Dear colleague,

Here is how you can obtain the beam amplitudes of a surface with displaced or substituted atoms from the multiple-scattering solution of one reference surface. I derive the $t$ matrix of a displaced atom, then the first-order amplitude change and its remainder, and apply both to segregation in a model Pt--Ni alloy.

\paragraph{Premises.}
The electron is nonrelativistic and spinless. It moves in a constant background potential that fills all space, without a surface barrier. Its energy $E$ is measured from the real part of this background, whose imaginary part $-V_i<0$ describes absorption. With a time factor of negative frequency,
\begin{equation}
(\nabla^2+k^2)\Psi=U\Psi,\qquad k^2=\frac{2m_e(E+iV_i)}{\hbar^2},\qquad \mathrm{Im}\,k>0 .
\end{equation}
Here $\hbar^2U/2m_e$ is a sum of rigid spherical wells at rest. They form a slab with finitely many reference sites $\mathbf r_j$ per cell, and $z$ points into the slab. The reference and the changed surface share a two-dimensional lattice $\mathbf R$ with cell area $S$ and reciprocal vectors $\mathbf g$. Around each reference site lies a sphere that contains the well both before and after the change, and these spheres do not overlap. I assume that the matrix inverses written below exist.

I use real orthonormal spherical harmonics $Y_L$, $L=(l,m)$, regular waves $\phi_L(\mathbf r)=j_l(kr)Y_L(\hat{\mathbf r})$ and outgoing waves $h_L(\mathbf r)=h^{(1)}_l(kr)Y_L(\hat{\mathbf r})$. The standard expansions of a plane wave with $\mathbf K\cdot\mathbf K=k^2$ and of the outgoing Green function of $\nabla^2+k^2$ are
\begin{equation}\label{plane}
e^{i\mathbf K\cdot\mathbf r}=4\pi\sum_L i^lY_L(\mathbf K/k)\,\phi_L(\mathbf r),
\end{equation}
\begin{equation}\label{green}
G_0(\mathbf r-\mathbf r')=-\frac{e^{ik|\mathbf r-\mathbf r'|}}{4\pi|\mathbf r-\mathbf r'|}=-ik\sum_Lh_L(\mathbf r)\phi_L(\mathbf r'),\qquad r>r'.
\end{equation}
For complex $\mathbf K/k$, $Y_L$ is continued as a polynomial in the components.

\paragraph{One atom and its displacement.}
A single well $U_1$ has the transition operator $\tau=U_1+U_1G_0\tau$. An arriving wave $\psi=\sum_La_L\phi_L$, which I call the exciting wave, induces the source $\tau\psi$ and the scattered wave $G_0\tau\psi$. By \eqref{green} the latter equals $\sum_Lb_Lh_L$ outside the sphere, with
\begin{equation}\label{tdef}
b=ta,\qquad t_{LL'}=-ik\iint\phi_L(\mathbf r)\,\tau(\mathbf r,\mathbf r')\,\phi_{L'}(\mathbf r')\,d^3r\,d^3r'.
\end{equation}
For a centred well $t$ is diagonal, with elements $t_l$. Since $j_l=(h_l^{(1)}+h_l^{(2)})/2$, scattering multiplies the outgoing part by $1+2t_l=e^{2i\eta_l}$, which defines the phase shift $\eta_l$.

To move the well we need the translation of a regular wave. Projecting \eqref{plane} on one harmonic gives an integral over real unit vectors $\mathbf n$,
\begin{equation}
\phi_{L'}(\mathbf r-\mathbf u)=\frac{i^{-l'}}{4\pi}\int Y_{L'}(\mathbf n)\,e^{-ik\mathbf n\cdot\mathbf u}\,e^{ik\mathbf n\cdot\mathbf r}\,d\Omega .
\end{equation}
Expanding the last factor with \eqref{plane} yields
\begin{equation}\label{shift}
\phi_{L'}(\mathbf r-\mathbf u)=\sum_L\phi_L(\mathbf r)J_{LL'}(\mathbf u),\qquad
J_{LL'}(\mathbf u)=i^{l-l'}\int Y_LY_{L'}\,e^{-ik\mathbf n\cdot\mathbf u}\,d\Omega .
\end{equation}
Expanding the remaining exponential gives
\begin{equation}\label{J}
J_{LL'}(\mathbf u)=4\pi\sum_{L''}i^{l-l'-l''}j_{l''}(ku)\,Y_{L''}(\hat{\mathbf u})\,C_{LL'L''},
\end{equation}
with the Gaunt coefficients $C_{LL'L''}=\int Y_LY_{L'}Y_{L''}\,d\Omega$. In \eqref{shift}, the substitution $\mathbf n\to-\mathbf n$ reverses $\mathbf u$ and supplies $(-1)^{l+l'}$, which turns $i^{l-l'}$ into $i^{l'-l}$. Hence the transpose is $J(\mathbf u)^{\mathsf T}=J(-\mathbf u)$.

The well displaced by $\mathbf u$ has the kernel $\tau(\mathbf r-\mathbf u,\mathbf r'-\mathbf u)$, because $G_0$ is translation invariant. Insert this in \eqref{tdef} and shift both integration variables by $\mathbf u$. The regular waves become $\phi_L(\mathbf r+\mathbf u)$ and $\phi_{L'}(\mathbf r'+\mathbf u)$, and \eqref{shift} gives $J(-\mathbf u)^{\mathsf T}\,t\,J(-\mathbf u)$. The displaced atom, described about its old site, therefore has
\begin{equation}\label{tprime}
t'=J(\mathbf u)\,t\,J(-\mathbf u).
\end{equation}
For a substituted atom, put the new species' matrix on the right. Either change is now a change $\delta t=t'-t$ at a fixed site.

\paragraph{The reference surface.}
Let the incident wave be $e^{i\mathbf K\cdot\mathbf r}$ and the reflected wave $\sum_{\mathbf g}A_{\mathbf g}e^{i\mathbf K_{\mathbf g}\cdot\mathbf r}$, where $\mathbf k_\parallel$ is real and
\begin{equation}
\mathbf K=(\mathbf k_\parallel,\kappa_0),\qquad \mathbf K_{\mathbf g}=(\mathbf k_\parallel+\mathbf g,-\kappa_{\mathbf g}),\qquad
\kappa_{\mathbf g}=\sqrt{k^2-|\mathbf k_\parallel+\mathbf g|^2},
\end{equation}
with $\mathrm{Im}\,\kappa_{\mathbf g}>0$. By \eqref{plane}, the waves $e^{i\mathbf K\cdot\mathbf r}$ and $e^{-i\mathbf K_{\mathbf g}\cdot\mathbf r}$ have about site $j$ the coefficients
\begin{equation}
a^0_{jL}=4\pi i^lY_L(\mathbf K/k)\,e^{i\mathbf K\cdot\mathbf r_j},\qquad
c^0_{jL}=4\pi i^lY_L(-\mathbf K_{\mathbf g}/k)\,e^{-i\mathbf K_{\mathbf g}\cdot\mathbf r_j}.
\end{equation}
A wave leaving another site is regular inside sphere $j$, which defines coefficients $H$:
\begin{equation}
h_{L'}(\mathbf r-\mathbf r_{j'}-\mathbf R)=\sum_L\phi_L(\mathbf r-\mathbf r_j)\,H_{jL,j'L'}(\mathbf R).
\end{equation}
By \eqref{green}, $-ikH$ is the coefficient matrix of $G_0$ expanded in regular waves in both spheres. As $G_0$ is symmetric in its two points, $H_{jL,j'L'}(\mathbf R)=H_{j'L',jL}(-\mathbf R)$.

By Bloch's theorem the amplitudes in cell $\mathbf R$ carry the factor $e^{i\mathbf k_\parallel\cdot\mathbf R}$. Define $G(\mathbf k_\parallel)=\sum_{\mathbf R}e^{i\mathbf k_\parallel\cdot\mathbf R}H(\mathbf R)$, omitting each site's own term; absorption makes the sum converge. The symmetry of $H$ and $e^{i\mathbf g\cdot\mathbf R}=1$ give the reciprocity relation
\begin{equation}\label{recip}
G(\mathbf k_\parallel)^{\mathsf T}=G(-\mathbf k_\parallel)=G(-\mathbf k_\parallel-\mathbf g).
\end{equation}
From here on $t$ is block diagonal in the sites and $G$ means $G(\mathbf k_\parallel)$. Each exciting wave is the incident wave plus the waves from all other atoms, so
\begin{equation}\label{ms}
a=a^0+Gta,\qquad a=(1-Gt)^{-1}a^0 .
\end{equation}

The two-dimensional Fourier transform of $G_0$ is $-ie^{i\kappa|z-z'|}/2\kappa$. Poisson summation then gives, for $z<z'$,
\begin{equation}\label{weyl}
\sum_{\mathbf R}e^{i\mathbf k_\parallel\cdot\mathbf R}G_0(\mathbf r-\mathbf r'-\mathbf R)=-\frac{i}{2S}\sum_{\mathbf g}\frac{e^{i\mathbf K_{\mathbf g}\cdot(\mathbf r-\mathbf r')}}{\kappa_{\mathbf g}} .
\end{equation}
Integrate this against the sources of one cell and expand $e^{-i\mathbf K_{\mathbf g}\cdot\mathbf r'}$ with the coefficients $c^0$. By \eqref{tdef} each integral of $\phi_L$ against a source equals $b_{jL}/(-ik)$, so
\begin{equation}\label{amp}
A_{\mathbf g}=N_{\mathbf g}\,c^{0\mathsf T}t\,(1-Gt)^{-1}a^0,\qquad N_{\mathbf g}=\frac{1}{2Sk\kappa_{\mathbf g}} .
\end{equation}

\paragraph{The amplitude change.}
Since the sites stay fixed, $G$, $a^0$ and $c^0$ are the same for the changed surface. Use $t(1-Gt)^{-1}=(1-tG)^{-1}t$ and $(1-tG)t'-t(1-Gt')=\delta t$ to obtain
\begin{equation}
t'(1-Gt')^{-1}-t(1-Gt)^{-1}=(1-tG)^{-1}\,\delta t\,(1-Gt')^{-1}.
\end{equation}
With $t^{\mathsf T}=t$, equation \eqref{amp} then gives
\begin{equation}\label{diff}
\delta A_{\mathbf g}=N_{\mathbf g}\,c^{\mathsf T}\delta t\,a',\qquad
c=(1-G^{\mathsf T}t)^{-1}c^0,\qquad a'=(1-Gt')^{-1}a^0 .
\end{equation}
By \eqref{recip}, $c$ solves the reference problem \eqref{ms} for the incident wave $e^{-i\mathbf K_{\mathbf g}\cdot\mathbf r}$, which is your exit beam sent back into the crystal. This is the time-reversed exit state. The reversal involves no complex conjugation, so this state is damped by the same absorption as the incident one.

The changed exciting wave obeys $(1-Gt)a'=a^0+G\,\delta t\,a'$. With $\Gamma=(1-Gt)^{-1}G$ this reads $a'=a+\Gamma\,\delta t\,a'$, so $a'=a+\Gamma\,\delta t\,(1-\Gamma\,\delta t)^{-1}a$. Inserting it in \eqref{diff} gives $\delta A_{\mathbf g}=\delta A^{(1)}_{\mathbf g}+\varepsilon_{\mathbf g}$, where
\begin{equation}\label{tensor}
\delta A^{(1)}_{\mathbf g}=\sum_j\sum_{LL'}T(\mathbf g;j,L,L')\,(t'_j-t_j)_{LL'},\qquad
T(\mathbf g;j,L,L')=\frac{c_{jL}\,a_{jL'}}{2Sk\kappa_{\mathbf g}},
\end{equation}
\begin{equation}
\varepsilon_{\mathbf g}=N_{\mathbf g}\,c^{\mathsf T}\delta t\,\Gamma\,\delta t\,(1-\Gamma\,\delta t)^{-1}a .
\end{equation}
The tensor $T$ is built from reference quantities. At each energy you need one solution for the incident beam and one for each exit beam, whatever the number of trial structures.

To bound the remainder, cut the expansions at a finite $l$ and use the Euclidean norm and its induced matrix norm. For $\|\Gamma\|\,\|\delta t\|<1$ the geometric series gives
\begin{equation}
|\varepsilon_{\mathbf g}|\le|N_{\mathbf g}|\,\|c\|\,\|a\|\,\frac{\|\Gamma\|\,\|\delta t\|^2}{1-\|\Gamma\|\,\|\delta t\|}.
\end{equation}
The error is thus of second order in $\delta t$. We have not expanded in $\mathbf u$: the term \eqref{tensor} retains the full Bessel functions of \eqref{J}.

\paragraph{The chemical tensor.}
As a further premise, describe a site with Pt fraction $x$ by the average matrix $t(x)=x\,t^{\rm Pt}+(1-x)\,t^{\rm Ni}$. It is symmetric, so \eqref{tensor} applies, with
\begin{equation}
\delta t_j=J(\mathbf u_j)\,t(x_j+\delta x_j)\,J(-\mathbf u_j)-t(x_j).
\end{equation}
Without displacement, $\delta t_j=(t^{\rm Pt}-t^{\rm Ni})\,\delta x_j$, and the remainder is quadratic in the $\delta x_j$. For the intensity $I_{\mathbf g}\propto|A_{\mathbf g}|^2$ it follows that
\begin{equation}\label{chem}
\frac{\partial\ln I_{\mathbf g}}{\partial x_j}=2\,\mathrm{Re}\left[\frac{1}{A_{\mathbf g}}\sum_LT(\mathbf g;j,L,L)\,(t_l^{\rm Pt}-t_l^{\rm Ni})\right].
\end{equation}

\paragraph{A model of Pt--Ni segregation.}
Take two square layers of assumed period $p=2.6$~\AA{} and assumed spacing $d=1.8$~\AA, with sites at $(0,0,0)$ and $(p/2,p/2,d)$. I assume small wells with $t_l=0$ for $l\ge1$, phase shifts $\eta_0^{\rm Pt}=1.2$ and $\eta_0^{\rm Ni}=0.6$ in radians, and $V_i=5$~eV. The results therefore belong to this model and not to the real alloy. We look at the $(1,0)$ beam, with $\kappa=\kappa_{(1,0)}$, at normal incidence and $E=50$~eV.

The reference has $x=0.5$ in both layers. The change raises the top layer's Pt fraction by $\delta x=0.3\,\lambda$ and moves that layer outward by $s=0.1\,\lambda$~\AA, where $\lambda$ scales the whole change. Write $\bar t$ and $\bar t'$ for the $l=0$ elements of $t(x)$ and $t(x+\delta x)$.

An atom with exciting wave of value $\psi_j$ at its centre has $a_{j,00}=\sqrt{4\pi}\,\psi_j$ and emits $\bar t\psi_jh_0^{(1)}(kr)$. On the surface normal through a site, the waves from its own layer and from the other layer sum to
\begin{equation}
W(s)=\sum_{\mathbf R\ne0}h_0^{(1)}\bigl(k\sqrt{R^2+s^2}\bigr),\qquad
F(z)=\frac{2\pi}{Sk}\sum_{\mathbf g}(-1)^{n_1+n_2}\frac{e^{i\kappa_{\mathbf g}z}}{\kappa_{\mathbf g}},
\end{equation}
at distances $s$ and $z$ from these layers. The second sum follows from \eqref{weyl}, with $\mathbf g=2\pi(n_1,n_2)/p$. I keep lattice indices up to 16 in magnitude in $W$ and up to 2 in $F$.

For comparison, the full solution puts the top layer at its new position and solves \eqref{ms} and \eqref{amp} afresh:
\begin{equation}\label{full}
\begin{aligned}
\psi_1'&=e^{-iks}+W(0)\,\bar t'\psi_1'+F(d+s)\,\bar t\psi_2',\\
\psi_2'&=e^{ikd}+F(d+s)\,\bar t'\psi_1'+W(0)\,\bar t\psi_2',\\
A'&=\frac{2\pi}{Sk\kappa}\left(e^{-i\kappa s}\,\bar t'\psi_1'-e^{i\kappa d}\,\bar t\psi_2'\right).
\end{aligned}
\end{equation}
At $\lambda=0$ these give the reference values $\psi_1$, $\psi_2$ and $A$. Replacing the source $e^{ikd}$ by $-e^{i\kappa d}$ at $\lambda=0$ gives the values $\chi_1$, $\chi_2$ of the time-reversed exit state.

For the tensor result, \eqref{J} gives $J_{L,00}(\mathbf u)=\sqrt{4\pi}\,\phi_L(\mathbf u)$. With \eqref{tprime}, the sums over $L$ and $L'$ in \eqref{tensor} then rebuild the two reference exciting waves at the displaced position:
\begin{equation}
\begin{aligned}
\delta A^{(1)}&=\frac{2\pi}{Sk\kappa}\left[\bar t'\chi(s)\psi(s)-\bar t\chi_1\psi_1\right],\\
\psi(s)&=e^{-iks}+W(s)\,\bar t\psi_1+F(d+s)\,\bar t\psi_2,\\
\chi(s)&=e^{-i\kappa s}+W(s)\,\bar t\chi_1+F(d+s)\,\bar t\chi_2 .
\end{aligned}
\end{equation}
Equation \eqref{chem} gives the top layer's chemical sensitivity as $\partial\ln I/\partial x_1=1.34$. For the combined change, with $\varepsilon=A'-A-\delta A^{(1)}$, the results are:

\begin{center}
\begin{tabular}{ccccc}
$\lambda$ & $|\delta A^{(1)}/A|$ (\%) & $|\varepsilon/A|$ (\%) & $|1+\delta A^{(1)}/A|^2$ & $|A'/A|^2$\\
\hline
1 & 72.2 & 2.63 & 1.323 & 1.291\\
1/2 & 33.8 & 0.605 & 1.117 & 1.113\\
1/4 & 16.3 & 0.145 & 1.050 & 1.049
\end{tabular}
\end{center}

The last two columns are your intensity ratio, changed surface to reference, from the tensor and from the full solution. The two halvings of $\lambda$ divide the remainder by 4.34 and 4.18. Halving from $\lambda=0.002$ divides it by 4.00, in agreement with the limiting factor 4 of a second-order error.

How well does one reference surface serve over the whole range of compositions? The figure shows the tensor and full intensity ratios of the $(1,0)$ beam at $E=50$~eV against the top layer's Pt fraction $x_1$, with that layer either in place or moved outward by $s=0.1$~\AA{} and the second layer kept at $x=0.5$. Without displacement the two curves touch at the reference composition, where their common slope is the chemical sensitivity 1.34; with it they pass at $x_1=0.8$ through the values 1.323 (tensor) and 1.291 (full) of the table's first row.

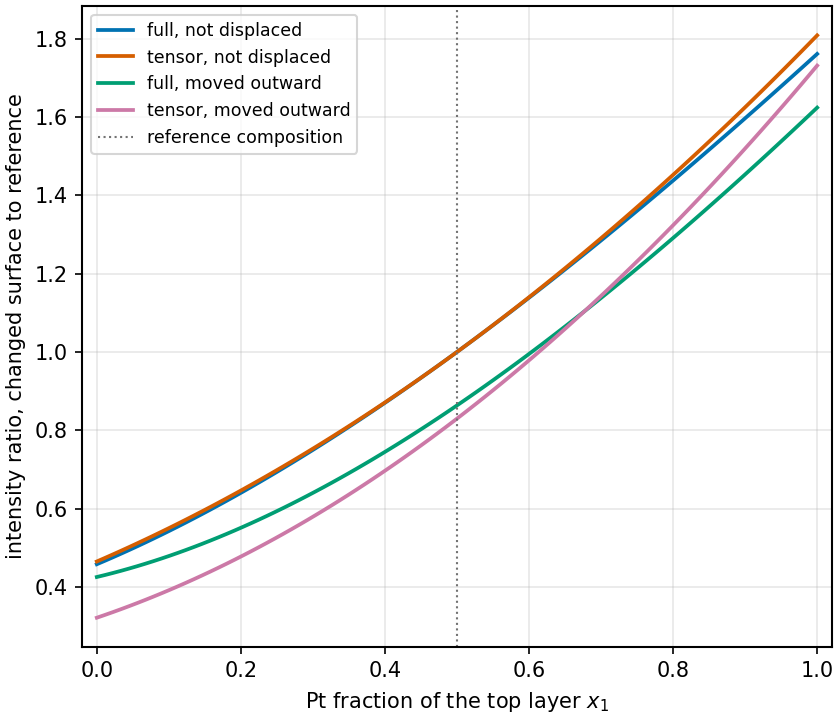

